# Moments of the one-dimensional stochastic heat equation: comments on two derivations

**On "$\partial_t Z=\nu Z''+\sigma\xi Z$".** The product is taken in the Itô sense, and $\langle\xi(x,t)\xi(x',t')\rangle=\delta(x-x')\delta(t-t')$. In a model delta-doped semiconductor layer, $Z$ is the sum over forward hopping paths with positive weights, its mean decay factored out. Then $t$ is the distance along the forward direction and $x$ the transverse coordinate, so $\nu$ is a length and $\sigma$ is a pure number. The source contact sets $Z(x,0)=Z_0(x)$, equal to 1 for $|x|<w/2$ and to 0 elsewhere. $Z$ is read at $x=0$. Two abbreviations serve throughout:

$$\kappa=\frac{\sigma^2}{4\nu},\qquad a=\frac{\nu\kappa^2}{3}=\frac{\sigma^4}{48\nu}.$$

**On "$\sigma^2=\lambda^2D/(2\nu^2)$".** This belongs to the height equation $\partial_t h=\nu h''+\frac{\lambda}{2}(h')^2+\eta$ with $\langle\eta\eta\rangle=2D\,\delta\delta$, the Itô constant subtracted, and $Z=e^{\lambda h/2\nu}$. The noise in $\ln Z$ is $\sigma\xi=\lambda\eta/(2\nu)$, whose strength is $\lambda^2\,2D/(4\nu^2)$.

**The claim.** For fixed integer $n\ge1$ and $t\to\infty$,

$$\frac{\ln\langle Z^n\rangle}{t}\to\Lambda_n=a\,n(n^2-1).$$

Under the further premises listed at the end, $\langle\ln Z\rangle/t\to-a$, and $\ln Z$ fluctuates on the scale $t^{1/3}$.

## Route A: Bethe ansatz

**On "$n$ attractive bosons".** Let $\Psi=\langle Z(x_1,t)\cdots Z(x_n,t)\rangle$. Itô's product rule adds one term $\sigma^2\delta(x_i-x_j)\Psi$ for each pair, and none for $i=j$. Hence $\partial_t\Psi=-H\Psi$ with

$$H=-\nu\sum_i\partial_i^2-\sigma^2\sum_{i<j}\delta(x_i-x_j).$$

**On the contact condition.** For one pair with $y=x_j-x_i$, the singular part of $H$ is $-2\nu\partial_y^2-\sigma^2\delta(y)$. Integrating across $y=0$ for an even function gives $4\nu\,\partial_y\psi(0^+)=-\sigma^2\psi(0)$. At fixed pair centre $\partial_y=\frac12(\partial_j-\partial_i)$, so in the sector $x_1<\dots<x_n$

$$(\partial_{k+1}-\partial_k)\psi=-2\kappa\,\psi\quad\text{at }x_{k+1}=x_k.$$

**On "the bound state".** The ansatz is $\psi=\sum_P A_P\exp\big(\sum_k q_{P(k)}x_k\big)$. Take two terms that differ by exchanging $q$ (on $x_k$) and $q'$ (on $x_{k+1}$). The contact condition gives

$$\frac{A'}{A}=\frac{q'-q+2\kappa}{q'-q-2\kappa}.$$

The exchanged term vanishes if $q'=q-2\kappa$. Imposing this on every neighbouring pair, with $\sum_kq_k=0$, leaves one exponential with $q_k=\kappa(n+1-2k)$. Extended symmetrically to all sectors, it is

$$\psi=e^{-\kappa R},\qquad R=\sum_{i<j}|x_i-x_j|.$$

Its energy is

$$E_n=-\nu\sum_{k=1}^n q_k^2=-\nu\kappa^2\,\frac{n(n^2-1)}{3}=-a\,n(n^2-1).$$

**On why this state governs large $t$.** After the centre of mass is separated, $\psi$ is normalisable and positive. The kernel of $e^{-tH}$ is strictly positive, so $\psi$ is the nondegenerate ground state. By the Hunziker–van Winter–Zhislin theorem the relative continuum starts at the lowest two-cluster energy $E_m+E_{n-m}$. Here

$$E_m+E_{n-m}-E_n=3a\,m(n-m)\,n>0,$$

so a gap separates $\psi$ from the rest of the spectrum.

**On the prefactor.** The centre of mass diffuses with coefficient $\nu/n$. Projecting the initial product $\prod_iZ_0(x_i)$ on $\psi$ gives

$$\langle Z^n\rangle\simeq\sqrt{\frac{n}{4\pi\nu t}}\;C_n\,e^{\Lambda_nt},\qquad C_n=\frac1{N_n}\int_{[-w/2,\,w/2]^n}e^{-\kappa R}\,d^nx .$$

$N_n$ is the integral of $e^{-2\kappa R}$ at fixed centre. With gaps $g_k=x_{k+1}-x_k$ in the ordered sector, $R=\sum_kk(n-k)g_k$, and the $n!$ sectors add to

$$N_n=\frac{n}{(2\kappa)^{n-1}(n-1)!}.$$

**From moments to $\ln Z$.** Suppose $\ln Z=vt+t^{\theta}\chi$ with $\theta>0$, where $\chi$ has a law independent of $t$, a finite mean and $\langle e^{s\chi}\rangle=e^{K(s)}$ finite for $s>0$. Then $K(nt^\theta)=[a n^3-(a+v)n]\,t+o(t)$. Setting $s=nt^\theta$,

$$\lim_{s\to\infty}\frac{K(s)}{s^{1/\theta}}=n^{-1/\theta}\,[a n^3-(a+v)n].$$

The left side doesn't depend on $n$, and at $n=1$ the right side is $-v$. So $an^3-(a+v)n=-v\,n^{1/\theta}$ for every positive integer $n$. Large $n$ requires $\theta=1/3$ and $v=-a$. Hence $\langle\ln Z\rangle/t\to-a$, with fluctuations of order $t^{1/3}$.

**On reading $an^3t$ as a third cumulant.** The step above fixes $K(s)\sim as^3$ at large $s$. Cumulants are derivatives of $K$ at $s=0$, so the third cumulant isn't determined by it.

## Route B: local times and a change of path measure

**On averaging before solving.** Smooth the noise in space, with covariance $C_\varepsilon(x-x')\,\delta(t-t')$. The Feynman–Kac formula gives

$$Z=\mathsf E\Big[Z_0(X_t)\exp\Big(\sigma\!\int_0^t\!\xi_\varepsilon(X_s,t-s)\,ds-\tfrac12\sigma^2C_\varepsilon(0)t\Big)\Big],$$

where $dX=\sqrt{2\nu}\,dB$ and $X_0=0$. Take $n$ independent paths and average over the Gaussian noise. The diagonal terms cancel against the Itô correction, and $\varepsilon\to0$ leaves

$$\langle Z^n\rangle=\mathsf E\Big[\prod_iZ_0(X_i(t))\,e^{\sigma^2\sum_{i<j}\ell_{ij}}\Big],\qquad \ell_{ij}=\int_0^t\delta(X_i-X_j)\,ds.$$

**On removing the delta functions.** The difference $X_i-X_j$ has quadratic variation $4\nu t$. With $S_i=\sum_{j\ne i}\mathrm{sgn}(X_i-X_j)$ and all paths starting together, Tanaka's formula summed over pairs reads

$$R_t=\sum_i\int_0^tS_i\,dX_i+4\nu\sum_{i<j}\ell_{ij}.$$

Multiplication by $\kappa$ turns the last term into the exponent required:

$$\sigma^2\sum_{i<j}\ell_{ij}=\kappa R_t-\kappa\sum_i\int_0^tS_i\,dX_i.$$

**On where $n(n^2-1)$ comes from.** At almost every $s$ the paths are distinct, and the $S_i$ are the numbers $n+1-2k$ in some order. Therefore $\sum_iS_i^2=n(n^2-1)/3$, whatever the configuration. The $S_i$ are bounded, so Girsanov's theorem applies: the stochastic integral, compensated by $-\nu\kappa^2\sum_iS_i^2\,t$, defines a new path measure $\tilde{\mathsf E}$. This yields the identity

$$\langle Z^n\rangle=e^{a n(n^2-1)t}\;\tilde{\mathsf E}\Big[e^{\kappa R_t}\prod_iZ_0(X_i(t))\Big].$$

**On the remaining expectation.** Under the new measure each path has drift $-2\nu\kappa S_i$. Since $\partial_iR=S_i$, the density $e^{-2\kappa R}$ carries zero flux: $-2\nu\kappa S_ie^{-2\kappa R}-\nu\partial_ie^{-2\kappa R}=0$. It is normalisable in the relative coordinates, which therefore converge in law to it. The drifts sum to zero, so the centre is an independent Brownian motion with density $\sqrt{n/(4\pi\nu t)}$ near the origin at large $t$. The finite contact keeps the averaged function bounded. The expectation tends to $\sqrt{n/(4\pi\nu t)}\,C_n$ with the $C_n$ of Route A, and the growth rate is $\Lambda_n$.

**A check at $n=2$.** For $Z_0=1$ everywhere, Lévy's theorem gives $4\nu\ell_{12}$ the law of $|X_1(t)-X_2(t)|$. The Gaussian integral is

$$\langle Z^2\rangle=e^{6at}\big[1+\mathrm{erf}\sqrt{6at}\,\big],$$

whose growth rate is $\Lambda_2=6a$.

**From moments to $\ln Z$.** Suppose $\Lambda_n=a(n^3-n)$ holds for real $n\ge0$. Jensen's inequality gives $\langle\ln Z\rangle\le n^{-1}\ln\langle Z^n\rangle$, so the growth rate of $\langle\ln Z\rangle$ is at most $-a(1-n^2)$, and $n\to0$ lowers this bound to $-a$. Equality follows if the limits $t\to\infty$ and $n\to0$ may be exchanged. For $u>0$, Markov's inequality bounds the probability of $\ln Z\ge(-a+u)t$, to leading exponential order, by $e^{-t\Phi(u)}$ with

$$\Phi(u)=\max_{n\ge0}\,(nu-an^3)=\frac{2u^{3/2}}{3\sqrt{3a}}.$$

In terms of the excess $y=ut$, the exponent is $t\Phi=2y^{3/2}/(3\sqrt{3at})$. If this form is carried down from $y\propto t$ to smaller $y$, it becomes of order one at $y\sim(at)^{1/3}$. This is the $t^{1/3}$ scale again.

## Numbers for the hopping model

**On mean and typical conductance.** Let $G=G_0Z^2$ with $G_0$ not random. Assume $\nu=$ 10 nm, $\sigma=$ 0.8 and $w=$ 50 nm, and take a forward distance $t=$ 5000 nm. Then $1/\kappa=$ 62.5 nm and $at=$ 4.27.

| Quantity in the model | Value |
|---|---|
| growth exponent of $\langle G\rangle$, $6at$ | 25.6 |
| $\ln(\langle G\rangle/G_0)$ with prefactor, $C_2=2(\kappa w-1+e^{-\kappa w})/\kappa$ | 22.7 |
| leading term of $\langle\ln(G/G_0)\rangle$, $-2at$ | −8.53 |
| scale $2(at)^{1/3}$ for fluctuations of $\ln G$ | 3.24 |

The leading exponents of the mean and of the typical conductance differ by $8at$, so their ratio grows exponentially with distance.

The mean conductance rises with distance, whereas the typical conductance falls. The plot shows the large-$t$ forms of $\ln(\langle G\rangle/G_0)$, with and without the prefactor, and the leading term of $\langle\ln(G/G_0)\rangle$, for fixed $\nu=$ 10 nm, $\sigma=$ 0.8 and $w=$ 50 nm. The prefactor lowers the curve of the mean but leaves the widening gap to the typical value.

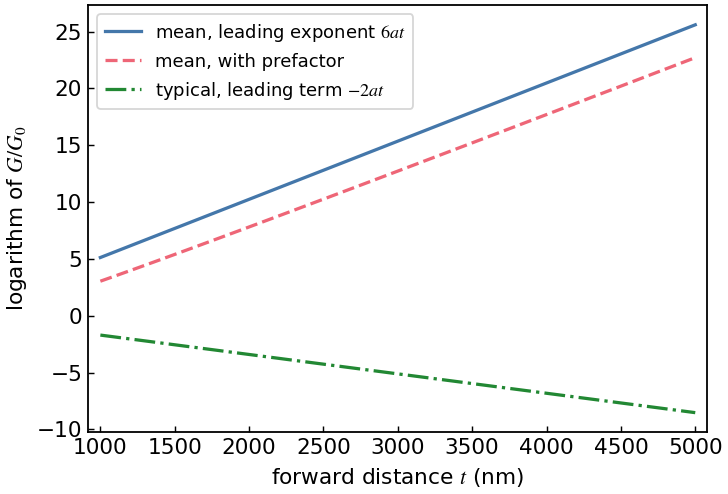

## What each route assumes

**Shared premises.** Both use Gaussian noise, white in $t$ and $x$, the Itô product, positive path weights, and $t\to\infty$ at fixed $n$.

**Route A.** The moment growth rests on the closed moment equation, the positivity of its kernel and the spectral gap. The statement on $\ln Z$ uses integer moments, and it assumes a single scaling form that also holds inside exponential averages.

**Route B.** The moment growth rests on the Feynman–Kac, Tanaka and Girsanov theorems and on convergence of the relative motion to its stationary law. It needs no Bethe ansatz and no knowledge of the spectrum. The statement on $\ln Z$ assumes continuation to real $n$, exchange of the limits $t\to\infty$ and $n\to0$, and extension of the tail form to $y$ smaller than order $t$.